# The Giachetti–Tognetti effective potential of a nonlinear chain at low coupling

The quantum partition function of an anharmonic chain is bounded from below by a classical configuration integral. Its potential is the original one, averaged over a Gaussian of variance $D$, plus a constant. The derivation separates each path into its time average and a fluctuation, treats the fluctuation variationally, and expands the trial frequencies about the uniform minimum.

## 1. Model and conventions

Take $N\ge3$ distinguishable particles of mass $M$ on a ring, with real coordinates $\phi_i$ and $\phi_{N+1}=\phi_1$. The Hamiltonian is

$$H=\sum_i\frac{p_i^2}{2M}+V(\phi),\qquad V(\phi)=\tfrac12\phi^{T}\Lambda\phi+\sum_iU(\phi_i).\tag{1}$$

The symmetric elastic matrix $\Lambda$ is defined by $\phi^T\Lambda\phi=K\sum_i(\phi_{i+1}-\phi_i)^2$, with $K>0$.

Premises:

- The on-site potential $U$ is smooth and bounded below. It and its derivatives grow at most polynomially, so their Gaussian averages exist.
- Either $U$ confines the particles, so that $Z=\mathrm{Tr}\,e^{-\beta H}$ is finite, or $U$ is periodic. In the periodic case $Z$ is counted per period of a rigid shift of the whole ring.
- The temperature is positive, and $\beta=1/k_BT$.

An overbar denotes the average over imaginary time $0\le\tau\le\beta\hbar$. The Matsubara frequencies are $\nu_n=2\pi n/\beta\hbar$. Sums and products over $n$ run from 1 to $\infty$.

## 2. Separating the centroid

By the Feynman–Kac formula, $Z$ is an integral over closed paths with weight

$$\exp\Big[-\beta\Big(\tfrac12M\,\overline{\dot\phi^{T}\dot\phi}+\overline{V(\phi)}\Big)\Big].$$

Write each path as its centroid $x=\overline\phi$ plus a fluctuation of zero time average:

$$\phi(\tau)=x+\xi(\tau),\qquad \xi(\tau)=\sqrt2\sum_n\big(u_n\cos\nu_n\tau+v_n\sin\nu_n\tau\big).$$

Here $x$, $u_n$ and $v_n$ are real vectors with $N$ components. By orthogonality of the sines and cosines, the kinetic factor becomes

$$\exp\Big[-\tfrac12\beta M\sum_n\nu_n^2\,\big(u_n^Tu_n+v_n^Tv_n\big)\Big].$$

Let $\langle\cdot\rangle_{\rm free}$ be the normalised average with this Gaussian weight. The partition function of free particles fixes the remaining prefactor:

$$Z=\Big(\frac{M}{2\pi\beta\hbar^2}\Big)^{N/2}\int d^Nx\;e^{-\beta W(x)},\qquad e^{-\beta W(x)}=\Big\langle e^{-\beta\,\overline{V(x+\xi)}}\Big\rangle_{\rm free}.\tag{2}$$

Equation (2) has the form of a classical partition function with potential $W$. The task is to approximate $W$.

## 3. Gaussian trial weight

At fixed $x$, choose a real symmetric $N\times N$ matrix $Y$ of trial force constants. Write its eigenvalues as $M\omega_k^2$ and define

$$f_k=\tfrac12\beta\hbar\omega_k.$$

Call $Y$ admissible if every $\omega_k^2>-\nu_1^2$. The admissible matrices form a convex set. Multiply the free weight by $\exp(-\tfrac12\beta\,\overline{\xi^TY\xi})$, where

$$\overline{\xi^TY\xi}=\sum_n\big(u_n^TYu_n+v_n^TYv_n\big).$$

Denote the new normalised average by $\langle\cdot\rangle_Y$. In it the vectors $u_n$ and $v_n$ are independent Gaussians, each with covariance $G_n/\beta$, where

$$G_n=(M\nu_n^2+Y)^{-1}.$$

Admissibility makes every $G_n$ positive definite.

**Normalisation.** Each of $u_n$ and $v_n$ contributes a factor $\det(1+Y/M\nu_n^2)^{-1/2}$ relative to the free weight. Write the product of all these factors as $e^{-\beta\Phi}$. Use $\omega_k^2/\nu_n^2=f_k^2/\pi^2n^2$ and Euler's product $\prod_n(1+f^2/\pi^2n^2)=\sinh f/f$:

$$\Phi(Y)=\frac1\beta\sum_n\ln\det\Big(1+\frac{Y}{M\nu_n^2}\Big)=\frac1\beta\sum_k\ln\frac{\sinh f_k}{f_k}.\tag{3}$$

For negative $\omega_k^2$ the ratio is $\sin|f_k|/|f_k|$. It is positive because admissibility gives $|f_k|<\pi$.

**Covariance.** Since $\cos^2+\sin^2=1$, the equal-time covariance does not depend on $\tau$:

$$C=\langle\xi(\tau)\,\xi(\tau)^T\rangle_Y=\frac2\beta\sum_nG_n.\tag{4}$$

It has the same eigenvectors as $Y$. The logarithmic derivative of Euler's product is $\sum_n2f/(\pi^2n^2+f^2)=\coth f-1/f$. The eigenvalues of $C$ are therefore

$$\alpha_k=\frac{2}{\beta M}\sum_n\frac1{\nu_n^2+\omega_k^2}=\frac{\hbar}{2M\omega_k}\Big(\coth f_k-\frac1{f_k}\Big).\tag{5}$$

For $\omega_k^2>0$, the first term on the right is the quantum variance of a harmonic oscillator. The second subtracts its classical variance $1/\beta M\omega_k^2$. The subtraction arises because the zero-frequency component of the path has been assigned to $x$.

## 4. Variational bound

Insert the trial factor and its inverse in (2):

$$e^{-\beta W}=e^{-\beta\Phi}\Big\langle\exp\Big[-\beta\Big(\overline{V(x+\xi)}-\tfrac12\overline{\xi^TY\xi}\Big)\Big]\Big\rangle_Y.$$

Apply Jensen's inequality, $\langle e^X\rangle\ge e^{\langle X\rangle}$. At each $\tau$ the vector $\xi(\tau)$ is Gaussian with covariance $C$, so the time averages drop out. For every admissible $Y$,

$$W(x)\le W_Y(x)=V_C(x)+\Phi(Y)-\tfrac12\mathrm{Tr}(YC).\tag{6}$$

Here $V_C(x)=\langle V(x+\xi)\rangle_Y$ is the smeared potential. For a function of one variable, define smearing with variance $d$ by

$$U_d(x)=\int\frac{d\xi}{\sqrt{2\pi d}}\;e^{-\xi^2/2d}\,U(x+\xi).\tag{7}$$

Smearing commutes with differentiation in $x$. In the elastic energy the term linear in $\xi$ averages to zero. Each on-site term involves a single component $\xi_i$, of variance $C_{ii}$. Hence

$$V_C(x)=\tfrac12x^T\Lambda x+\tfrac12\mathrm{Tr}(\Lambda C)+\sum_iU_{C_{ii}}(x_i).\tag{8}$$

## 5. Stationary trial frequencies

Vary $Y$ at fixed $x$ and treat the three terms of (6) in turn.

1. The Gaussian density of $\xi$ has Fourier transform $\exp(-\tfrac12\kappa^TC\kappa)$. A change $dC$ therefore acts on the density as the operator $\tfrac12\sum_{il}dC_{il}\,\partial_i\partial_l$. Two integrations by parts give $dV_C=\tfrac12\mathrm{Tr}(B\,dC)$, where $B_{il}(x,C)=\partial^2V_C/\partial x_i\partial x_l$.
2. The identity $d\ln\det X=\mathrm{Tr}(X^{-1}dX)$, with (3) and (4), gives $d\Phi=\beta^{-1}\sum_n\mathrm{Tr}(G_n\,dY)=\tfrac12\mathrm{Tr}(C\,dY)$.
3. The last term changes by $-\tfrac12\mathrm{Tr}(C\,dY)-\tfrac12\mathrm{Tr}(Y\,dC)$.

The terms in $dY$ cancel, leaving

$$dW_Y=\tfrac12\mathrm{Tr}\big[(B-Y)\,dC\big].\tag{9}$$

From (4), $dC=-(2/\beta)\sum_nG_n\,dY\,G_n$. It follows that

$$\mathrm{Tr}(dY\,dC)=-\frac2\beta\sum_n\mathrm{Tr}\Big[\big(G_n^{1/2}\,dY\,G_n^{1/2}\big)^2\Big],$$

which is negative for any symmetric $dY\ne0$. The linear map from $dY$ to $dC$ is thus invertible, and $dC$ ranges over all symmetric matrices. So stationarity is equivalent to $Y=B$. By (8) this reads

$$Y=\Lambda+\mathrm{diag}\big[U''_{C_{ii}}(x_i)\big].\tag{10}$$

The trial force constants equal the curvatures of the smeared potential. Since $C$ depends on $Y$, (10) is a set of $N$ coupled equations for the diagonal of $Y$, with a different solution $Y(x)$ for each configuration.

## 6. The uniform minimum

Set $x_i=\phi_0$ for all $i$, and seek a translation-invariant solution

$$Y_0=\Lambda+M\omega_g^2.$$

Its eigenvectors are plane waves with wave numbers $k=2\pi j/N$, $j=0,\dots,N-1$. On these, $\Lambda$ has eigenvalues $K(2-2\cos k)=K\,[2\sin(k/2)]^2$. Therefore

$$\omega_k^2=\omega_g^2+\omega_L^2\sin^2\frac k2,\qquad\omega_L=2\sqrt{\frac KM}.\tag{11}$$

The frequency $\omega_g$ is the gap of the trial spectrum. A normalised plane wave has squared modulus $1/N$ on each site. All diagonal elements of $C_0=C(Y_0)$ thus have the same value,

$$D=\frac1N\sum_k\frac{\hbar}{2M\omega_k}\Big(\coth f_k-\frac1{f_k}\Big).\tag{12}$$

Where (10) holds, a change of $Y$ does not affect $W_Y$ to first order. The gradient of $W_{Y(x)}(x)$ is then that of (8) at fixed $C$, namely $(\Lambda x)_i+U'_{C_{ii}}(x_i)$. For a uniform configuration $\Lambda x=0$. Vanishing gradient and (10) give

$$U_D'(\phi_0)=0,\qquad M\omega_g^2=U_D''(\phi_0).\tag{13}$$

Equations (11)–(13) fix $\phi_0$, $\omega_g$ and $D$ self-consistently at each temperature. We take as a premise that they have a solution with $\omega_g^2>0$ and with $\phi_0$ a lowest minimum of $U_D$. Section 10 gives conditions for this in two cases.

## 7. Low-coupling expansion

For a general configuration write $Y(x)=Y_0+\Delta Y$ and $C=C_0+\Delta C$. By (10), $\Delta Y$ is diagonal. Define

$$\varepsilon=\frac{\max_i|\Delta Y_{ii}|}{M(\nu_1^2+\omega_g^2)}.\tag{14}$$

At $Y_0$, every $G_n$ has norm at most $1/M(\nu_1^2+\omega_g^2)$. The geometric series for $G_n$ in powers of $\Delta Y$ therefore converges when $\varepsilon<1$.

**Low-coupling premise:** for the configurations considered, (10) has a solution with $\varepsilon\ll1$. We keep $W_{Y(x)}$ through first order in $\Delta Y$. The premise restricts the change in curvature; no expansion in $x_i-\phi_0$ is made.

**First order.** At fixed covariance $C_0$, the curvature matrix is

$$B(x,C_0)=Y_0+\delta,\qquad\delta=\mathrm{diag}(\delta_i),\qquad\delta_i=U_D''(x_i)-U_D''(\phi_0).$$

By (9), the term linear in the change of the trial matrix is $\tfrac12\mathrm{Tr}(\delta\,\Delta C)$. But (10) gives

$$\delta=\Delta Y-\big[B(x,C)-B(x,C_0)\big].$$

Both $\Delta C$ and the bracket are $O(\Delta Y)$, so $\delta$ is $O(\Delta Y)$ too. The product $\mathrm{Tr}(\delta\,\Delta C)$ is of second order. Hence $W_{Y(x)}$ and $W_{Y_0}$ agree through first order.

**Remainder.** Follow the line $Y_t=Y_0+t\,\Delta Y$ for $0\le t\le1$, which is admissible by convexity. Along it, $B-Y$ goes from $\delta$ at $t=0$ to zero at $t=1$. Taylor expansion gives

$$B-Y_t=(1-t)\,\delta+O(\Delta Y^2),\qquad\frac{dC}{dt}=\Delta C+O(\Delta Y^2).$$

Integrate (9) over $t$, using $\int_0^1(1-t)\,dt=\tfrac12$:

$$W_{Y(x)}(x)-W_{Y_0}(x)=\tfrac14\sum_i\delta_i\,\Delta C_{ii}+O(\Delta Y^3).\tag{15}$$

This is the leading term that the low-coupling approximation drops.

## 8. The effective potential

Define $V_{\rm eff}=W_{Y_0}$ and write $\Phi_0=\Phi(Y_0)$. Insert (8) in (6). The two traces combine to

$$\tfrac12\mathrm{Tr}\big[(\Lambda-Y_0)C_0\big]=-\tfrac12M\omega_g^2\,\mathrm{Tr}\,C_0=-\tfrac12NM\omega_g^2D.$$

The result is

$$\boxed{V_{\rm eff}(x)=\frac K2\sum_i(x_{i+1}-x_i)^2+\sum_iU_D(x_i)+Nw}\tag{16}$$

with

$$w=\frac1{N\beta}\sum_k\ln\frac{\sinh f_k}{f_k}-\tfrac12M\omega_g^2D.\tag{17}$$

The elastic term keeps its form. The on-site potential is smeared with the variance $D$ of (12). The term $Nw$ depends on temperature but not on the configuration.

Let $Z_{\rm eff}$ be the integral (2) with $V_{\rm eff}$ in place of $W$. Inequality (6) holds for any admissible matrix, including $Y_0$. Therefore

$$-k_BT\ln Z\le-k_BT\ln Z_{\rm eff}$$

at any coupling. The low-coupling premise enters when $V_{\rm eff}$ is identified with the stationary potential $W_{Y(x)}$.

**Harmonic chain.** For $U=\tfrac12M\omega_g^2\phi^2$, smearing adds $\tfrac12M\omega_g^2D$ per site. This cancels the second term of (17), so $V_{\rm eff}=V+\Phi_0$. The classical integral of $e^{-\beta V}$, with its prefactor, is $\prod_k1/(2f_k)$. Multiplying by $e^{-\beta\Phi_0}$ gives $Z_{\rm eff}=\prod_k1/(2\sinh f_k)$, the quantum partition function of the normal modes. The bound is an equality in this case.

**Order $\hbar^2$ at fixed temperature.** For small $f$, $\coth f-1/f=f/3+O(f^3)$ and $\ln(\sinh f/f)=f^2/6+O(f^4)$. The mean of $\omega_k^2$ over $k$ is $\omega_g^2+\tfrac12\omega_L^2$. To this order $D=\beta\hbar^2/12M$, $w=\beta\hbar^2K/12M$ and $U_D=U+\tfrac12DU''$. Since $\nabla^2V=2NK+\sum_iU''(x_i)$,

$$V_{\rm eff}=V+\frac{\beta\hbar^2}{24M}\nabla^2V+O(\hbar^4).$$

The classical potential is recovered as $\hbar\to0$.

## 9. Absence of an infrared divergence

The Matsubara sum in (5) decreases as $\omega_k^2$ grows. For $\omega_k^2\ge0$ it is largest at zero frequency, where $\sum_n1/n^2=\pi^2/6$ evaluates it. Averaging over $k$,

$$0<D\le D_{\max}=\frac{\beta\hbar^2}{12M}.\tag{18}$$

The bound depends on neither $N$, $K$ nor $\omega_g$. So $D$ stays finite for an infinite chain with a vanishing gap.

For $N\to\infty$, the mean over $k$ becomes $\pi^{-1}\int_0^\pi dk$. For positive $P$ and $Q$,

$$\frac1\pi\int_0^\pi\frac{dk}{P+Q\sin^2(k/2)}=\frac1{\sqrt{P(P+Q)}}.$$

Apply this to each term of (5):

$$D=\frac2{\beta M}\sum_n\frac1{\sqrt{(\nu_n^2+\omega_g^2)(\nu_n^2+\omega_g^2+\omega_L^2)}}.\tag{19}$$

The full variance of a harmonic chain with spectrum (11) is $D+D_{\rm cl}$. The same integral gives its classical part:

$$D_{\rm cl}=\frac1N\sum_k\frac1{\beta M\omega_k^2}\;\to\;\frac1{\beta M\omega_g\sqrt{\omega_g^2+\omega_L^2}}.\tag{20}$$

This diverges as $1/\omega_g$ when the gap closes. It comes from the zero-frequency components of the path. These are integrated in (2) with the nonlinear potential and do not enter the smearing.

The premise $T>0$ is needed for (18). As $T\to0$ at fixed gap, $D$ tends to the mean of $\hbar/2M\omega_k$. For a vanishing gap $\omega_k\simeq\omega_L|k|/2$ at small $k$, so this zero-temperature mean diverges logarithmically in the infinite chain.

## 10. Two on-site potentials

### Cosine

For a centred Gaussian of variance $D$, $\langle\cos q\xi\rangle=e^{-q^2D/2}$ and $\langle\sin q\xi\rangle=0$. The addition theorem then turns (7) into the rule

$$A\cos q\phi\;\to\;A\,e^{-q^2D/2}\cos qx.\tag{21}$$

Take the Frenkel–Kontorova potential $U=A(1-\cos q\phi)$ with $A>0$. Put $s=q^2D/2$ and $\omega_c^2=Aq^2/M$. Equation (13) gives $\phi_0=0$ and $\omega_g^2=\omega_c^2e^{-s}$, and

$$V_{\rm eff}=\tfrac12x^T\Lambda x+A\sum_i\big(1-e^{-s}\cos qx_i\big)+Nw.\tag{22}$$

The period is unchanged. The on-site barrier is lowered by the factor $e^{-s}$. Self-consistency reduces to one scalar equation:

$$s=h(s),\qquad h(s)=\frac{q^2}{\beta MN}\sum_{k,n}\frac1{\nu_n^2+\omega_c^2e^{-s}+\omega_L^2\sin^2(k/2)}.\tag{23}$$

*Existence.* The function $h$ is continuous. By (18) it lies between 0 and $q^2D_{\max}/2$. So $h(s)-s$ is positive at $s=0$ and negative at large $s$, and it has a zero.

*Uniqueness below $s=1$.* Differentiation multiplies each term of $h$ by $\omega_g^2/(\nu_n^2+\omega_k^2)$, which is less than 1. Thus $0<h'<h$. At a solution with $s<1$ we have $h'<1$, so $h(s)-s$ crosses zero downward. Two consecutive zeros cannot both be downward crossings. There is at most one solution with $s<1$.

*Coupling.* The smeared curvature is at most $Aq^2$ in magnitude, for any variance. By (10) and (14), every configuration satisfies

$$\varepsilon\le\varepsilon_{\max}=\frac{\omega_c^2+\omega_g^2}{\nu_1^2+\omega_g^2}.\tag{24}$$

### Double well

Take $U=\lambda(\phi^2-1)^2$ with $\lambda>0$. Here $\phi$ and $D$ are dimensionless, and $M$ has the dimension of energy times time squared. The Gaussian moments $\langle\xi^2\rangle=D$ and $\langle\xi^4\rangle=3D^2$ give

$$\langle(x+\xi)^2\rangle=x^2+D,\qquad\langle(x+\xi)^4\rangle=x^4+6Dx^2+3D^2.$$

Collect the terms and complete the square:

$$U_D(x)=\lambda(x^2-1+3D)^2+\lambda(4D-6D^2).\tag{25}$$

For $D<1/3$, equation (13) gives

$$\phi_0^2=1-3D,\qquad M\omega_g^2=8\lambda(1-3D).$$

A sufficient condition for a self-consistent solution is $D_{\max}<1/3$. The right side of (12) then maps the interval $0\le D\le D_{\max}$ continuously into itself, so it has a fixed point.

The constant in (25) combines with the last term of (17): $\lambda(4D-6D^2)-4\lambda D(1-3D)=6\lambda D^2$. Therefore

$$V_{\rm eff}=\tfrac12x^T\Lambda x+\lambda\sum_i(x_i^2-1+3D)^2+6N\lambda D^2+\Phi_0.\tag{26}$$

The minima move inward, and the on-site barrier falls from $\lambda$ to $\lambda(1-3D)^2$.

## 11. Illustration: a model row of adatoms on W(110)

Model a row of lithium adatoms, of mass $M$ = 7 amu, as an infinite Frenkel–Kontorova chain on a rigid substrate. The atoms move along the row, with one atom per well of period $a$. Atom $i$ sits at $ia+\phi_i$, the springs have rest length $a$, and $q=2\pi/a$.

The assumed parameters are $a$ = 0.3 nm, $A$ = 25 meV and $K$ = 10 N/m. The results below belong to this model and are not data for the real surface.

The frequency scales are $\hbar\omega_c$ = 8.09 meV and $\hbar\omega_L$ = 38.6 meV. Solve (23), with the sum over $n$ done by (5) and the mean over $k$ taken as an integral. Equations (18), (20) and (24) give the comparison columns.

| $T$ (K) | $D$ (pm²) | $D_{\max}$ (pm²) | $D_{\rm cl}$ (pm²) | $e^{-s}$ | $\hbar\omega_g$ (meV) | $\varepsilon_{\max}$ |
|---|---|---|---|---|---|---|
| 25 | 105 | 231 | 40.8 | 0.9771 | 8.00 | 0.52 |
| 50 | 78.5 | 115 | 81.3 | 0.9829 | 8.02 | 0.16 |
| 100 | 50.0 | 57.7 | 162 | 0.9891 | 8.05 | 0.043 |
| 300 | 18.9 | 19.2 | 485 | 0.9959 | 8.08 | 0.0049 |

In each row $s<1$, so the solution is the unique one in that range. Also $\varepsilon_{\max}<1$, so the series of Section 7 converges. As the temperature rises, $D$ falls and approaches $D_{\max}$, while $D_{\rm cl}$ grows.

The absence of an infrared divergence, derived in Section 9, is seen by plotting (19) and (20) with the gap treated as a free parameter, at $T$ = 50 K and $\hbar\omega_L$ = 38.6 meV. As the gap closes, $D_{\rm cl}$ grows as $1/\omega_g$, while $D$ levels off at 81.1 pm², below the bound $D_{\max}$ = 115 pm². At the self-consistent gap, $\hbar\omega_g$ = 8.02 meV, the two parts are nearly equal and $D$ is already close to its gapless value.

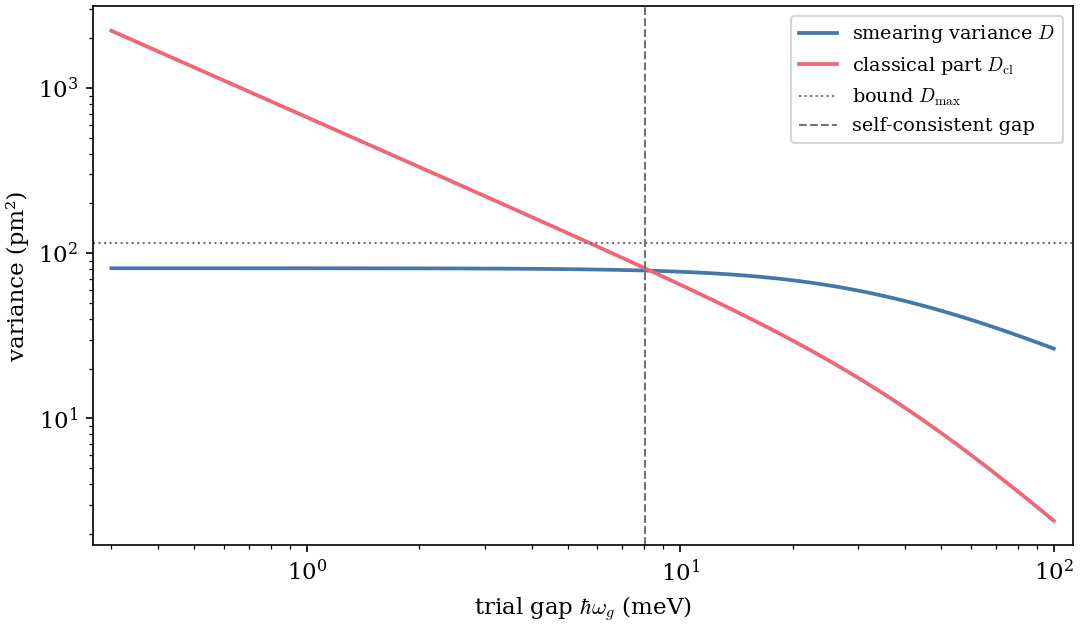

At 50 K the on-site barrier is lowered from 50.0 meV to 49.1 meV. The constant is $w$ = 5.33 meV per atom.

**Size of the dropped term.** At the same temperature, shift the whole row to $x_i=a/4$. There $\cos qx_i=0$, so the smeared curvature vanishes for any variance, and (10) is solved by $Y=\Lambda$. This trial spectrum is gapless and (20) diverges for it. Its smearing variance is finite: (19) with $\omega_g=0$ gives $D'$ = 81.1 pm².

The traces in (6) and (8) cancel, so $W_\Lambda=NA+\Phi(\Lambda)$. Equation (22) gives $V_{\rm eff}=N(A+w)$. With $\delta_i=-M\omega_g^2$ and $\Delta C_{ii}=D'-D$, equation (15) predicts

$$\frac{V_{\rm eff}-W_\Lambda}{N}=w-\frac{\Phi(\Lambda)}N\simeq\tfrac14M\omega_g^2\,(D'-D).$$

Direct evaluation of the difference gives 0.00679 meV per atom, and the second-order formula gives 0.00692 meV. For this configuration, freezing the trial frequencies at the uniform minimum raises the variational potential by 0.13% of the quantum term $w$.